# Spin-orbit coupling and orbital reduction of Ni²⁺ in MgO from three readings

An unstrained MgO layer contains isolated Ni²⁺ ions on Mg sites of cubic symmetry. Three readings, made for the exercise and rounded as data are, describe the ions. Their standard errors are independent.

| Reading | Value | Standard error |
|---|---|---|
| $g$ factor from spin resonance | 2.215 | 0.002 |
| Optical splitting $\Delta$ between the ground term and the first excited triplet term, in eV | 1.07 | 0.01 |
| Temperature-independent orbital susceptibility $\chi_0$ per mole of Ni, in mm³/mol | 2.40 | 0.10 |

The Curie part of the spins and the diamagnetism of ions and host have been subtracted from $\chi_0$. Susceptibilities are in SI units, $M=\chi H$.

Two parameters are sought: the spin-orbit constant $\lambda$, with its sign, and the orbital reduction factor $k>0$, which scales the orbital moment of the ion in its host.

## Model

The operators $\mathbf L$ and $\mathbf S$ are in units of $\hbar$, $\mu_B$ is positive, and $g_e$ = 2.00232 is positive. The Hamiltonian of one ion is

$$H=H_0+\lambda\,\mathbf L\cdot\mathbf S+\mu_B\mathbf B\cdot(k\mathbf L+g_e\mathbf S).$$

By this convention $k$ multiplies $\mathbf L$ in the Zeeman term, while any change of the spin-orbit term by the host is contained in $\lambda$.

$H_0$ describes the d⁸ shell in a cubic field without spin-orbit coupling. Its ground term has $S=1$ and one orbital state $|0\rangle$, of symmetry $A_2$. This state can be chosen real. Since $\mathbf L$ is Hermitian and imaginary, $\langle 0|\mathbf L|0\rangle=0$, and the orbital terms first act in second order.

Collect them as $V=\sum_a L_a(\lambda S_a+k\mu_B B_a)$. Second-order perturbation theory gives an operator on the three spin states:

$$H^{(2)}=-\sum_{ab}\Lambda_{ab}(\lambda S_a+k\mu_BB_a)(\lambda S_b+k\mu_BB_b),$$

$$\Lambda_{ab}=\sum_{n\neq0}\frac{\langle0|L_a|n\rangle\langle n|L_b|0\rangle}{E_n-E_0}.$$

Each product of two imaginary matrix elements is real, so $\Lambda$ is real and symmetric. The part linear in both $\mathbf B$ and $\mathbf S$ is the cross term of orbital Zeeman and spin-orbit coupling. Added to $g_e\mu_B\mathbf B\cdot\mathbf S$, it gives

$$g_{ab}=g_e\delta_{ab}-2k\lambda\Lambda_{ab}.$$

## The matrix elements

The d⁸ shell is a full shell with two holes. In $|0\rangle$ the holes have parallel spins and occupy the orbitals $z^2$ and $x^2-y^2$. In the basis of real orbitals the one-electron matrix of $\mathbf L$ is antisymmetric. Passing from electrons to holes replaces it by minus its transpose, which is the same matrix.

For the $z$ component,

$$L_z|x^2-y^2\rangle=2i\,|xy\rangle,\qquad L_z|z^2\rangle=0.$$

Hence $L_z|0\rangle$ is $2i$ times a normalised state with holes in $z^2$ and $xy$, and its squared norm is 4. For the $x$ component,

$$L_x|x^2-y^2\rangle=-i\,|yz\rangle,\qquad L_x|z^2\rangle=-i\sqrt3\,|yz\rangle,$$

and the squared norm is $1+3=4$ again. Cubic symmetry gives the same value for $y$ and makes the three states $L_a|0\rangle$ mutually orthogonal.

Their energy follows from symmetry. $\mathbf L$ transforms as $T_1$, and $A_2\times T_1=T_2$. The d⁸ shell has one spin-triplet term of symmetry $T_2$, so all three states belong to it. The splitting $\Delta$ in the table is assigned to this term. Therefore

$$\Lambda_{ab}=\frac{4}{\Delta}\,\delta_{ab}.$$

## Two equations for two unknowns

Insert $\Lambda$ into $H^{(2)}$:

$$H^{(2)}=-\frac4\Delta\left[\lambda^2S(S+1)+2k\lambda\mu_B\mathbf B\cdot\mathbf S+k^2\mu_B^2B^2\right].$$

The first term shifts all three spin states equally. The second one gives the $g$ shift:

$$g-g_e=-\frac{8k\lambda}{\Delta}.$$

The third one is an energy $-4k^2\mu_B^2B^2/\Delta$ for every spin state. Its negative derivative with respect to $B$ is a moment $8k^2\mu_B^2B/\Delta$ along the field. For dilute ions $B=\mu_0H$ at the ion, which gives

$$\chi_0=\frac{8Ak^2}{\Delta},\qquad A=\mu_0N_A\mu_B^2.$$

The $g$ shift fixes the product $k\lambda$, and the susceptibility fixes $k$ by itself.

## Inversion

With $k>0$ the solution is unique:

$$k=\sqrt{\frac{\chi_0\Delta}{8A}},\qquad \lambda=-(g-g_e)\sqrt{\frac{A\Delta}{8\chi_0}}.$$

The steps in numbers:

1. The $g$ shift is $g-g_e$ = 0.2127.
2. The susceptibility and the splitting give $k$ = 0.889.
3. The $g$ shift then gives $\lambda$ = -32.0 meV.

The sign of $\lambda$ comes from the data: $g$ lies above $g_e$, and $k$ and $\Delta$ are positive, so $\lambda$ is negative.

## How the errors carry through

Both results are products of powers, so take logarithms and differentiate. Write $\delta g=g-g_e$ and treat the constants as free of error:

$$\frac{dk}{k}=\frac12\frac{d\chi_0}{\chi_0}+\frac12\frac{d\Delta}{\Delta},$$

$$\frac{d\lambda}{\lambda}=\frac{dg}{\delta g}+\frac12\frac{d\Delta}{\Delta}-\frac12\frac{d\chi_0}{\chi_0}.$$

Define the relative errors $r_g=\sigma_g/\delta g$, $r_\Delta=\sigma_\Delta/\Delta$ and $r_\chi=\sigma_\chi/\chi_0$. The error of $g$ is divided by the shift, not by $g$ itself: $r_g$ is 0.94 %, whereas $\sigma_g/g$ is 0.090 %.

For independent readings the squares add, to first order in the errors:

$$\left(\frac{\sigma_k}{k}\right)^2=\frac{r_\chi^2+r_\Delta^2}{4},\qquad
\left(\frac{\sigma_\lambda}{\lambda}\right)^2=r_g^2+\frac{r_\chi^2+r_\Delta^2}{4}.$$

The two results share $\chi_0$ and $\Delta$, so their errors are correlated. Averaging the product of the two differentials gives

$$\frac{\mathrm{cov}(k,\lambda)}{k\lambda}=\frac{r_\Delta^2-r_\chi^2}{4}.$$

In the product $k\lambda=-\delta g\,\Delta/8$ the susceptibility cancels, and its relative variance is $r_g^2+r_\Delta^2$.

| Quantity | Result | Standard error | Relative error |
|---|---|---|---|
| $k$ | 0.889 | 0.019 | 2.1 % |
| $\lambda$ in meV | -32.0 | 0.7 | 2.3 % |
| $k\lambda$ in meV | -28.4 | 0.4 | 1.3 % |

The correlation coefficient of the relative errors of $k$ and $\lambda$ is −0.83. A reading of $\chi_0$ that is too high raises $k$ and lowers $|\lambda|$, which is why the product has a smaller relative error than $\lambda$.

## What the data decide

**Is the reduction factor needed?** The inferred $k$ lies 5.9 standard errors below 1. Setting $k=1$ in the $g$ equation would return -28.4 meV for the spin-orbit constant. That number is the product $k\lambda$, and its magnitude is smaller than $|\lambda|$.

Setting $k=1$ in the $g$ equation moves the solution along the curve of constant $k\lambda$, drawn here for $g$ = 2.215 and $\Delta$ = 1.07 eV. The susceptibility selects the point at $k$ = 0.889, and the vertical lines mark one standard error of $k$ on either side. The point for $k=1$ lies well outside these lines, at a smaller $|\lambda|$.

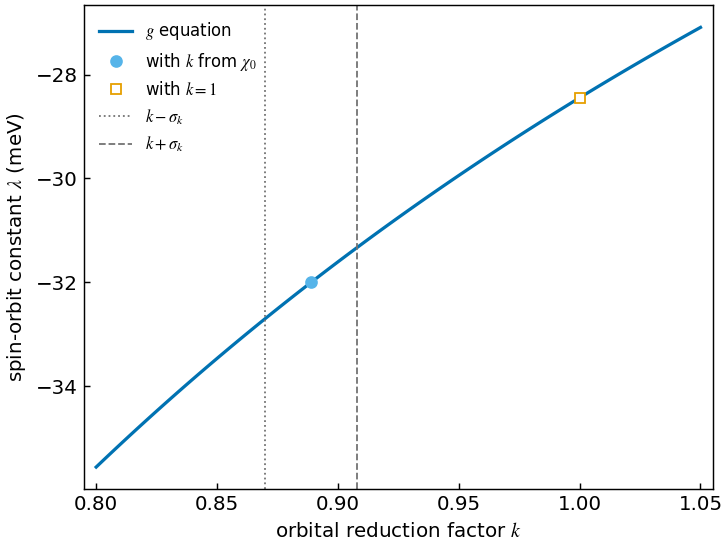

**Which reading should be improved?** The susceptibility supplies 80 % of the variance of $\lambda$. Halving $\sigma_\chi$ lowers the relative error of $\lambda$ from 2.3 % to 1.5 %. Halving $\sigma_g$ instead lowers it to 2.2 %. For these data, further measuring time reduces the error of $\lambda$ more if it halves $\sigma_\chi$ than if it halves $\sigma_g$.

These results rest on second-order perturbation theory, a cubic site, a pure d⁸ shell with one factor $k$, and ions that all occupy the ground term.